# Cat states: Wigner function and decoherence by photon loss

A cat state is a superposition of two coherent states of opposite amplitudes $\pm\alpha$. Its Wigner function consists of two Gaussian peaks and an interference term. Photon loss damps the interference term at an initial rate $2\alpha^2$ times the energy decay rate, and it removes all negative values of the Wigner function once half the energy is gone.

## Premises and conventions

**Mode.** We consider one bosonic mode with $[a,a^\dagger]=1$, in the frame rotating at its angular frequency $\omega$. The displacement operator is $D(\beta)=\exp(\beta a^\dagger-\beta^*a)$, the coherent states are $|\gamma\rangle=D(\gamma)|0\rangle$, and the parity operator $\Pi=(-1)^{a^\dagger a}$ acts as $\Pi|\gamma\rangle=|-\gamma\rangle$. We use the standard identities

$$D(\beta)D(\gamma)=e^{(\beta\gamma^*-\beta^*\gamma)/2}D(\beta+\gamma),\qquad \langle\delta|\gamma\rangle=e^{-|\delta|^2/2-|\gamma|^2/2+\delta^*\gamma}. \tag{1}$$

**Wigner function.** Write $\beta=x+iy$, where $x$ and $y$ correspond to the quadratures $(a+a^\dagger)/2$ and $(a-a^\dagger)/2i$, each with vacuum variance $1/4$. The Wigner function is defined as the displaced parity,

$$W(\beta)=\frac{2}{\pi}\,\mathrm{Tr}\!\left[\rho\,D(\beta)\,\Pi\,D^\dagger(\beta)\right]. \tag{2}$$

It is linear in $\rho$, satisfies $\int W\,dx\,dy=\mathrm{Tr}\,\rho$, and has $W(0)=(2/\pi)\langle\Pi\rangle$.

**State.** For real $\alpha>0$, the even ($+$) and odd ($-$) cats are

$$|\psi_\pm\rangle=N_\pm\left(|\alpha\rangle\pm|-\alpha\rangle\right),\qquad N_\pm^{-2}=2\left(1\pm e^{-2\alpha^2}\right). \tag{3}$$

The normalisation follows from $\langle-\alpha|\alpha\rangle=e^{-2\alpha^2}$.

**Loss.** The mode is coupled linearly to a Markovian reservoir in its vacuum state and has no other dynamics in the rotating frame. It then obeys the Lindblad equation with constant $\kappa$,

$$\dot\rho=\kappa\left(a\rho a^\dagger-\tfrac12a^\dagger a\,\rho-\tfrac12\rho\,a^\dagger a\right). \tag{4}$$

Multiplying by $n=a^\dagger a$ and taking the trace gives $d\langle n\rangle/dt=-\kappa\langle n\rangle$. Thus $\kappa$ is the energy decay rate, and $\eta=e^{-\kappa t}$ is the surviving fraction of the energy above the vacuum. These premises set the range of validity of what follows.

## Step 1: the Wigner function of the cat

The density operator $|\psi_\pm\rangle\langle\psi_\pm|$ is a sum of four operators $|\mu\rangle\langle\nu|$ with $\mu,\nu=\pm\alpha$. Equations (2) and (4) are linear, so it suffices to treat one such operator with real $\mu$ and $\nu$.

The first identity in (1) gives $D^\dagger(\beta)|\mu\rangle=e^{-i\mu y}|\mu-\beta\rangle$, and likewise for $\nu$. Parity reverses the amplitude, so

$$\langle\nu|D(\beta)\,\Pi\,D^\dagger(\beta)|\mu\rangle=e^{i(\nu-\mu)y}\,\langle\nu-\beta|\beta-\mu\rangle .$$

By the second identity, the remaining overlap is

$$\langle\nu-\beta|\beta-\mu\rangle=\exp\!\left[-\tfrac12(\mu+\nu)^2+2(\mu+\nu)x-2|\beta|^2+i(\nu-\mu)y\right].$$

Completing the square in $x$ yields the Wigner function of $|\mu\rangle\langle\nu|$:

$$W_{\mu\nu}(\beta)=\frac2\pi\exp\!\left[-2\left(x-\frac{\mu+\nu}{2}\right)^2-2y^2-2i(\mu-\nu)y\right]. \tag{5}$$

The two terms with $\mu=\nu$ are Gaussians centred at $\pm\alpha$. The two with $\mu=-\nu$ are centred at the origin and carry the phases $e^{\mp4i\alpha y}$, which add to a cosine. Hence

$$\boxed{W_\pm(\beta)=\frac2\pi N_\pm^2\left[e^{-2|\beta-\alpha|^2}+e^{-2|\beta+\alpha|^2}\pm2e^{-2|\beta|^2}\cos(4\alpha\,\mathrm{Im}\,\beta)\right].} \tag{6}$$

The fringes run along $y$ with period $\pi/(2\alpha)$. Since $(2/\pi)\int e^{-2|\beta|^2}\cos(4\alpha y)\,dx\,dy=e^{-2\alpha^2}$, the integral of (6) is $N_\pm^2(2\pm2e^{-2\alpha^2})=1$. At the origin $W_\pm(0)=\pm2/\pi$, as required for states of parity $\pm1$.

## Step 2: solving the loss equation

Introduce the unnormalised states $|\mu)=e^{\mu a^\dagger}|0\rangle=e^{\mu^2/2}|\mu\rangle$, which obey $a|\mu)=\mu|\mu)$ and $\partial_\mu|\mu)=a^\dagger|\mu)$. Insert the trial operator $X=g(t)\,|\mu_t)(\nu_t|$, with real $\mu_t$ and $\nu_t$, into (4). The two sides become

$$\frac{\dot g}{g}X+\dot\mu_t\,a^\dagger X+\dot\nu_t\,Xa=\kappa\mu_t\nu_t\,X-\frac\kappa2\mu_t\,a^\dagger X-\frac\kappa2\nu_t\,Xa .$$

The equation is satisfied if the coefficients match term by term:

$$\dot\mu_t=-\frac\kappa2\mu_t,\qquad\dot\nu_t=-\frac\kappa2\nu_t,\qquad\frac{\dot g}{g}=\kappa\mu_t\nu_t .$$

The first two equations give $\mu_t=\sqrt\eta\,\mu$ and $\nu_t=\sqrt\eta\,\nu$. The third then reads $\dot g/g=\kappa\mu\nu e^{-\kappa t}$, so $g(t)=g(0)\,e^{\mu\nu(1-\eta)}$.

The initial condition $X(0)=|\mu\rangle\langle\nu|$ fixes $g(0)=e^{-(\mu^2+\nu^2)/2}$. Returning to normalised states supplies a further factor $e^{\eta(\mu^2+\nu^2)/2}$. The three exponents combine into a square:

$$|\mu\rangle\langle\nu|\;\longrightarrow\;e^{-(1-\eta)(\mu-\nu)^2/2}\;|\sqrt\eta\,\mu\rangle\langle\sqrt\eta\,\nu| . \tag{7}$$

The same map describes a beam splitter of power transmission $\eta$ with vacuum at its second input. It turns $|\mu\rangle|0\rangle$ into $|\sqrt\eta\,\mu\rangle|\sqrt{1-\eta}\,\mu\rangle$. Tracing out the second output leaves the factor $\langle\sqrt{1-\eta}\,\nu|\sqrt{1-\eta}\,\mu\rangle$, which by (1) equals the prefactor in (7). The prefactor is therefore the overlap of the two states of the lost light.

## Step 3: decay of the coherence

In (7) the terms with $\mu=\nu$ keep their weight, while the cross terms have $(\mu-\nu)^2=4\alpha^2$. With $\alpha_t=\sqrt\eta\,\alpha$, the state at time $t$ is

$$\rho_\pm(t)=N_\pm^2\Big[|\alpha_t\rangle\langle\alpha_t|+|-\alpha_t\rangle\langle-\alpha_t|\pm C\big(|\alpha_t\rangle\langle-\alpha_t|+|-\alpha_t\rangle\langle\alpha_t|\big)\Big], \tag{8}$$

where $N_\pm$ keeps its initial value. We call the relative weight $C$ of the cross terms the coherence:

$$\boxed{C(t)=\exp\!\left[-2\alpha^2\left(1-e^{-\kappa t}\right)\right].} \tag{9}$$

Its logarithmic decay rate is $-\dot C/C=2\kappa\alpha^2e^{-\kappa t}$, so the initial rate is

$$\boxed{\Gamma=2\kappa\alpha^2 .} \tag{10}$$

This exceeds the energy decay rate when $\alpha^2>1/2$. As $t\to\infty$, $C$ tends to $e^{-2\alpha^2}$ and all four operators in (8) tend to $|0\rangle\langle0|$. By (3) their weights sum to one, so the final state is the vacuum.

## Step 4: when the negative values disappear

Applying (5) to each term of (8) gives

$$W_\pm(\beta,t)=\frac2\pi N_\pm^2\left[e^{-2|\beta-\alpha_t|^2}+e^{-2|\beta+\alpha_t|^2}\pm2C\,e^{-2|\beta|^2}\cos(4\alpha_ty)\right].$$

Using $|\beta\mp\alpha_t|^2=|\beta|^2\mp2\alpha_tx+\eta\alpha^2$, we extract a common Gaussian:

$$W_\pm(\beta,t)=\frac4\pi N_\pm^2\,e^{-2|\beta|^2}\left[e^{-2\eta\alpha^2}\cosh(4\alpha_tx)\pm e^{-2(1-\eta)\alpha^2}\cos(4\alpha_ty)\right]. \tag{11}$$

The bracket is smallest at $x=0$ and at those $y$ where $\pm\cos(4\alpha_ty)=-1$. Its value there is $e^{-2\eta\alpha^2}-e^{-2(1-\eta)\alpha^2}$. The Wigner function therefore takes negative values if and only if

$$\eta>\tfrac12,\qquad\text{that is,}\qquad t<t_{1/2}=\frac{\ln2}{\kappa}, \tag{12}$$

for either parity and every $\alpha>0$.

For the odd cat the bracket is smallest at the origin, where the Gaussian is largest. For $\eta>1/2$ the origin is thus the minimum of $W_-$. Inserting $N_-$ gives, for any $\eta$,

$$W_-(0,t)=-\frac2\pi\,\frac{\sinh[(2\eta-1)\alpha^2]}{\sinh\alpha^2}=-\frac2\pi\,C\,\frac{1-e^{-2(2\eta-1)\alpha^2}}{1-e^{-2\alpha^2}} . \tag{13}$$

For $1/2<\eta\le1$ the last fraction lies between 0 and 1, so the depth of the minimum is at most $2C/\pi$. At fixed loss this bound falls exponentially with $\alpha^2$, although the threshold (12) does not depend on $\alpha$.

## Step 5: photon-subtracted squeezed light as an odd cat

Take the pure squeezed vacuum

$$|r\rangle=(\cosh r)^{-1/2}\,e^{\xi a^{\dagger2}/2}|0\rangle,\qquad\xi=\tanh r,\quad r>0 .$$

Its $y$ variance is $e^{-2r}/4$ and its mean photon number is $\sinh^2r$. We model photon subtraction as one application of $a$. The commutator $[a,e^{\xi a^{\dagger2}/2}]=\xi a^\dagger e^{\xi a^{\dagger2}/2}$ gives $a|r\rangle=\xi a^\dagger|r\rangle$. Dividing by the norm $\sinh r$ yields a state of odd parity,

$$|\phi\rangle=(\cosh r)^{-3/2}\,a^\dagger e^{\xi a^{\dagger2}/2}|0\rangle=(1-\xi^2)^{3/4}\sum_{m=0}^\infty\frac{\sqrt{(2m+1)!}}{m!}\left(\frac\xi2\right)^m|2m+1\rangle . \tag{14}$$

**Fidelity.** Acting with $a^\dagger$ to the left gives $\langle\pm\alpha|\phi\rangle=\pm\alpha(\cosh r)^{-3/2}e^{-(1-\xi)\alpha^2/2}$. Since $4N_-^2e^{-\alpha^2}=1/\sinh\alpha^2$, the fidelity with the odd cat is

$$F=|\langle\psi_-|\phi\rangle|^2=\frac{\alpha^2\,e^{\alpha^2\tanh r}}{\cosh^3r\,\sinh\alpha^2}. \tag{15}$$

The derivative $\partial_r\ln F=(\alpha^2-3\sinh r\cosh r)/\cosh^2r$ changes sign once, from positive to negative. At fixed $\alpha$, the fidelity is therefore largest when

$$\sinh2r=\tfrac23\alpha^2 . \tag{16}$$

**Loss.** To compare the two states after loss, we compute the parity from the photon-number probabilities $p_n$. The diagonal elements of (4) obey $\dot p_n=\kappa[(n+1)p_{n+1}-np_n]$. The generating function $G(z,t)=\sum_np_nz^n$ then satisfies $\partial_tG=\kappa(1-z)\partial_zG$, with solution $G(z,t)=G_0(1-\eta+\eta z)$, where $G_0(z)=G(z,0)$. Because $\langle\Pi\rangle=G(-1,t)$,

$$W(0,t)=\frac2\pi\,G_0(1-2\eta). \tag{17}$$

The odd cat has $p_n=\alpha^{2n}/(n!\sinh\alpha^2)$ for odd $n$. Hence $G_0=\sinh(z\alpha^2)/\sinh\alpha^2$, and (17) reproduces (13).

For the state (14), the binomial series $\sum_m(2m+1)!\,u^m/(4^mm!^2)=(1-u)^{-3/2}$ with $u=\xi^2z^2$ gives $G_0=z\,[(1-\xi^2)/(1-\xi^2z^2)]^{3/2}$. Therefore

$$W_\phi(0,t)=-\frac2\pi\,(2\eta-1)\left[\frac{1-\xi^2}{1-\xi^2(2\eta-1)^2}\right]^{3/2}, \tag{18}$$

which also changes sign at $\eta=1/2$.

## Numerical illustration: a small odd cat at 860 nm

Consider photon-subtracted squeezed light of wavelength $\lambda$ = 860 nm stored in a model resonator. We assume a cat amplitude $\alpha$ = 1.2 and a quality factor $Q=\omega/\kappa$ = 1.0 × 10⁸. The numbers below are results of this model.

Equation (16) gives $r$ = 0.426, so the $y$ variance of the squeezed vacuum $|r\rangle$, before the photon is subtracted, lies 3.7 dB below its vacuum value. The fidelity (15) is $F$ = 0.990. The cat has a mean photon number $G_0'(1)=\alpha^2\coth\alpha^2$ = 1.61 and a fringe period of 1.31.

With $\omega=2\pi c/\lambda$, the energy decay rate is $\kappa$ = 2.19 × 10⁷ s$^{-1}$, and $1/\kappa$ = 45.7 ns. The initial decoherence rate (10) is 2.88 times as large, so $1/\Gamma$ = 15.9 ns. Equations (9), (13) and (18) give the following evolution.

| $\eta$ | $t$ (ns) | Coherence $C$ | $W_-(0,t)$, cat | $W_\phi(0,t)$, photon-subtracted |
|---|---|---|---|---|
| 1 | 0 | 1 | -0.637 | -0.637 |
| 0.9 | 4.81 | 0.750 | -0.455 | -0.460 |
| 0.8 | 10.2 | 0.562 | -0.312 | -0.321 |
| 0.7 | 16.3 | 0.421 | -0.194 | -0.203 |
| 1/2 | 31.6 | 0.237 | 0 | 0 |
| 0.4 | 41.8 | 0.178 | 0.093 | 0.099 |

After 10.2 ns the cat has lost 20% of its energy, 44% of its coherence and 51% of the depth of its minimum. At that time the values of the two states at the origin differ by 0.009. Both values pass through zero at $t_{1/2}$ = 31.6 ns. The cat then retains a coherence $C=e^{-\alpha^2}$ = 0.237, but its Wigner function is nowhere negative.

All the curves of $W(0,t)$ in the figure cross zero at the same time $t_{1/2}$, although a larger cat loses nearly all the depth of its minimum much earlier. They show (13) for odd cats with $\alpha$ = 1.2, 2 and 3, and (18) for the photon-subtracted state with $r$ = 0.426, all with $1/\kappa$ = 45.7 ns. The photon-subtracted state follows the smallest cat closely throughout.

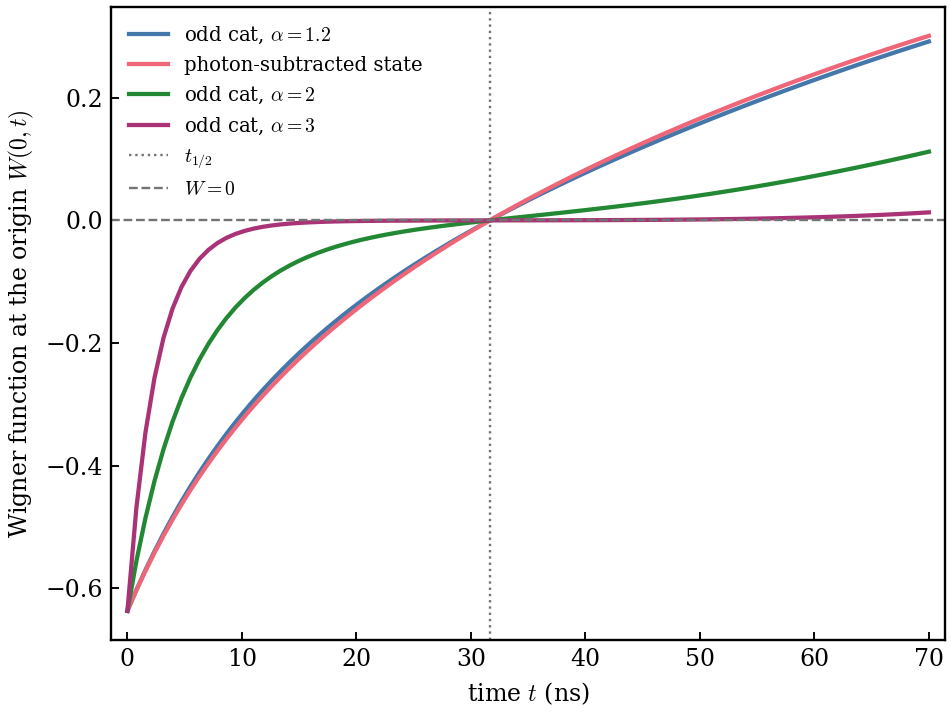

